\section{Temperature sensitivity of intrinsic free-carrier absorption}

An intrinsic semiconductor heated by a long-wavelength laser absorbs through its free electrons and holes. Heating changes both the number of these carriers and their scattering rate. The derivation below combines the two effects into the logarithmic sensitivity
\begin{equation}
S=\frac{d\ln\alpha}{dT},
\end{equation}
where $\alpha$ is the free-carrier absorption coefficient and $T$ is the absolute temperature. For light whose angular frequency is well above the scattering rates, the result is
\begin{equation}
S_\infty=\frac{E_{g0}}{2k_BT^2}+\frac{\tfrac32+p}{T}.
\end{equation}
Here $E_{g0}$ is the intercept of a linear gap law and $p$ is the mobility exponent, both defined below.

\subsection{Conventions and premises}

SI units are used, fields vary as $e^{-i\omega t}$, and $e>0$ is the elementary charge. The intensity decays with depth $z$ as $e^{-\alpha z}$ where $\alpha$ is uniform. The index $j$ stands for electrons (e) or holes (h). The premises are:
\begin{enumerate}
\item The material is intrinsic, neutral and in thermal equilibrium at one temperature $T$. The light changes the carrier densities through $T$ alone, so $N_e=N_h=n_i$.
\item The bands are parabolic with constant density-of-states masses $M_e$ and $M_h$, and the carriers obey Boltzmann statistics.
\item The gap is $E_g(T)=E_{g0}-bT$ with constant $b$.
\item Each carrier type follows the Drude model with a constant conductivity mass $m_j$ and a relaxation time $\tau_j(T)$. Both mobilities vary as $T^{-p}$ with the same $p>0$.
\item The medium is nonmagnetic, its background permittivity $\varepsilon_b$ is real, and its real refractive index $n_r$ is independent of temperature.
\end{enumerate}

\subsection{Step 1: the intrinsic carrier density}

With energy $\epsilon$ measured from the conduction-band edge $E_C$, the parabolic density of states is
\begin{equation}
g(\epsilon)=\frac{1}{2\pi^2}\left(\frac{2M_e}{\hbar^2}\right)^{3/2}\sqrt{\epsilon}.
\end{equation}
Multiplying by the Boltzmann occupation and integrating gives the electron density. The substitution $u=\epsilon/(k_BT)$ leaves the integral $\int_0^\infty\sqrt{u}\,e^{-u}du=\sqrt{\pi}/2$, so that
\begin{equation}
N_e=N_C\,e^{-(E_C-E_F)/(k_BT)},\qquad
N_C=2\left(\frac{M_ek_BT}{2\pi\hbar^2}\right)^{3/2},
\end{equation}
where $E_F$ is the Fermi level. The same count of empty states below the valence-band edge $E_V$ gives
\begin{equation}
N_h=N_V\,e^{-(E_F-E_V)/(k_BT)},\qquad
N_V=2\left(\frac{M_hk_BT}{2\pi\hbar^2}\right)^{3/2}.
\end{equation}
The Fermi level cancels in the product $N_eN_h=n_i^2$. Since $E_C-E_V=E_g$,
\begin{equation}
n_i=\sqrt{N_CN_V}\,e^{-E_g/(2k_BT)}.
\end{equation}
The masses are constant, so $\sqrt{N_CN_V}\propto T^{3/2}$. Inserting the linear gap law gives
\begin{equation}
n_i\propto T^{3/2}\,e^{b/(2k_B)}\,e^{-E_{g0}/(2k_BT)}.
\end{equation}
The factor containing $b$ does not depend on temperature. Taking the logarithm and differentiating therefore yields
\begin{equation}
\frac{d\ln n_i}{dT}=\frac{3}{2T}+\frac{E_{g0}}{2k_BT^2}.
\end{equation}
The energy in this formula is the intercept $E_{g0}$, not the gap $E_g(T)$ at the operating temperature. Using $E_g(T)$ instead would lower the sensitivity by $b/(2k_BT)$.

\subsection{Step 2: the Drude conductivity}

A carrier of charge $q_j=\pm e$ in a field $\mathcal{E}$ has the mean velocity $v_j$ that satisfies
\begin{equation}
m_j\frac{dv_j}{dt}=q_j\mathcal{E}-\frac{m_jv_j}{\tau_j}.
\end{equation}
For the stated time dependence, $dv_j/dt=-i\omega v_j$, and hence
\begin{equation}
v_j=\frac{q_j\tau_j}{m_j(1-i\omega\tau_j)}\,\mathcal{E}.
\end{equation}
The current density is $n_iq_jv_j$, and $q_j^2=e^2$ for both carrier types. Their conductivities add. With the scattering rate $\gamma_j=1/\tau_j$, the real part of the total conductivity is
\begin{equation}
\operatorname{Re}\sigma=n_ie^2\sum_j\frac{1}{m_j}\frac{\gamma_j}{\omega^2+\gamma_j^2}.
\end{equation}

\subsection{Step 3: from conductivity to absorption}

In Maxwell's equations the conduction and displacement currents combine into an effective relative permittivity $\varepsilon_b+i\sigma/(\varepsilon_0\omega)$. A plane wave with wave number $(n_r+i\kappa)\omega/c$ therefore satisfies
\begin{equation}
(n_r+i\kappa)^2=\varepsilon_b+\frac{i\sigma}{\varepsilon_0\omega}.
\end{equation}
The imaginary part of this equation is $2n_r\kappa=\operatorname{Re}\sigma/(\varepsilon_0\omega)$. The intensity is proportional to $|\mathcal{E}|^2$ and decays as $e^{-2\kappa\omega z/c}$, so
\begin{equation}
\alpha=\frac{2\omega\kappa}{c}=\frac{\operatorname{Re}\sigma}{n_r\varepsilon_0c}
=\frac{n_ie^2}{n_r\varepsilon_0c}\sum_jL_j,\qquad
L_j=\frac{1}{m_j}\frac{\gamma_j}{\omega^2+\gamma_j^2}.
\end{equation}

\subsection{Step 4: the temperature derivative}

The Drude mobility is $\mu_j=e\tau_j/m_j$. Hence $\gamma_j=e/(m_j\mu_j)$, which varies as $T^p$, and $d\gamma_j/dT=p\gamma_j/T$. Applying the chain rule to $\ln L_j$ gives
\begin{equation}
\frac{d\ln L_j}{dT}
=\frac{p}{T}\left(1-\frac{2\gamma_j^2}{\omega^2+\gamma_j^2}\right)
=\frac{p}{T}\,\frac{\omega^2-\gamma_j^2}{\omega^2+\gamma_j^2}.
\end{equation}
The derivative of the logarithm of a sum is the average of the individual logarithmic derivatives, weighted by $w_j=L_j/(L_e+L_h)$. Adding the carrier-density term from Step 1 gives the sensitivity at finite frequency:
\begin{equation}
S=\frac{E_{g0}}{2k_BT^2}+\frac{3}{2T}
+\frac{p}{T}\sum_jw_j\,\frac{\omega^2-\gamma_j^2}{\omega^2+\gamma_j^2}.
\end{equation}
When $\gamma_j/\omega\to0$ for both carrier types, each fraction tends to one. Because $w_e+w_h=1$, the last term becomes $p/T$, and
\begin{equation}
\boxed{\;S_\infty=\frac{E_{g0}}{2k_BT^2}+\frac{\tfrac32+p}{T}\;}
\end{equation}
The three contributions have separate origins: thermal generation across the gap, the growth of the effective densities of states, and the rise of the scattering rate.

Subtracting the finite-frequency result from the limit gives the error of the boxed formula:
\begin{equation}
S_\infty-S=\frac{2p}{T}\sum_jw_j\,\frac{\gamma_j^2}{\omega^2+\gamma_j^2}.
\end{equation}
This difference is positive for $p>0$ and nonzero scattering, so the high-frequency formula is an upper bound within the model. It is accurate when $\gamma_j^2\ll\omega^2$ for both carrier types.

\subsection{Numerical illustration: intrinsic silicon under a long-wavelength laser}

Take intrinsic silicon at 1000 K and a vacuum wavelength of 10.6 $\mu$m. The compiled gap is 1.12 eV at 300 K (Wing, 2021). An assumed gap slope $b$ of 0.3 meV/K gives the intercept
\begin{equation}
E_{g0}=E_g(T_0)+bT_0,
\end{equation}
with $T_0$ the temperature of the compiled gap. Its value is 1.21 eV.

The remaining parameters are assumed: a mobility exponent $p$ of 2.2, conductivity masses of 0.3 and 0.4 free-electron masses for electrons and holes, and mobilities at the operating temperature of 80 and 40 cm$^2$/(V\,s), respectively. The numerical sensitivities are therefore results of this model.

The angular frequency is $\omega=2\pi c/\lambda$, or 1.78 × 10¹⁴ s$^{-1}$. From $\gamma_j=e/(m_j\mu_j)$, the ratios $\gamma_j/\omega$ are 0.412 for electrons and 0.619 for holes. Both are below one, and their squares are 0.170 and 0.383. The finite-frequency formula accounts for these squares.

The sensitivity $S$ is plotted below against the vacuum wavelength, together with the limit $S_\infty$ and the sum of the gap and density-of-states terms, for a fixed temperature of 1000 K, mobilities of 80 and 40 cm$^2$/(V\,s) for electrons and holes, and the other material parameters as above. Toward short wavelengths $S$ approaches $S_\infty$. Toward long wavelengths it falls and finally drops below the sum of the other two terms, where the scattering contribution has become negative.

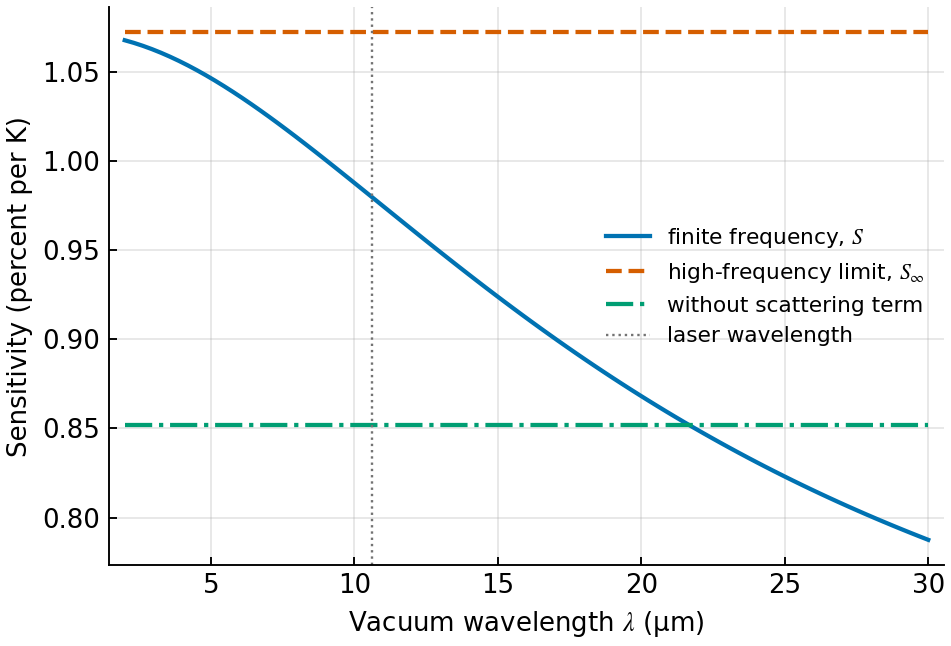

The contributions to the sensitivity, in percent per kelvin, are:
\begin{center}
\begin{tabular}{lcc}
Contribution & High-frequency limit & Finite frequency\\
\hline
Gap, $E_{g0}/(2k_BT^2)$ & 0.702 & 0.702\\
Densities of states, $3/(2T)$ & 0.150 & 0.150\\
Scattering & 0.220 & 0.128\\
\hline
Total & 1.07 & 0.980
\end{tabular}
\end{center}

The boxed formula exceeds the finite-frequency sensitivity by 9.4 percent of the latter. For this model at the stated wavelength, the value that includes the scattering rates is $S$ = 0.980 percent per kelvin. Evaluating the full absorption formula at two temperatures shows the effect of a hot spot: a region 10 K hotter than its surroundings has an absorption coefficient larger by 10.2 percent.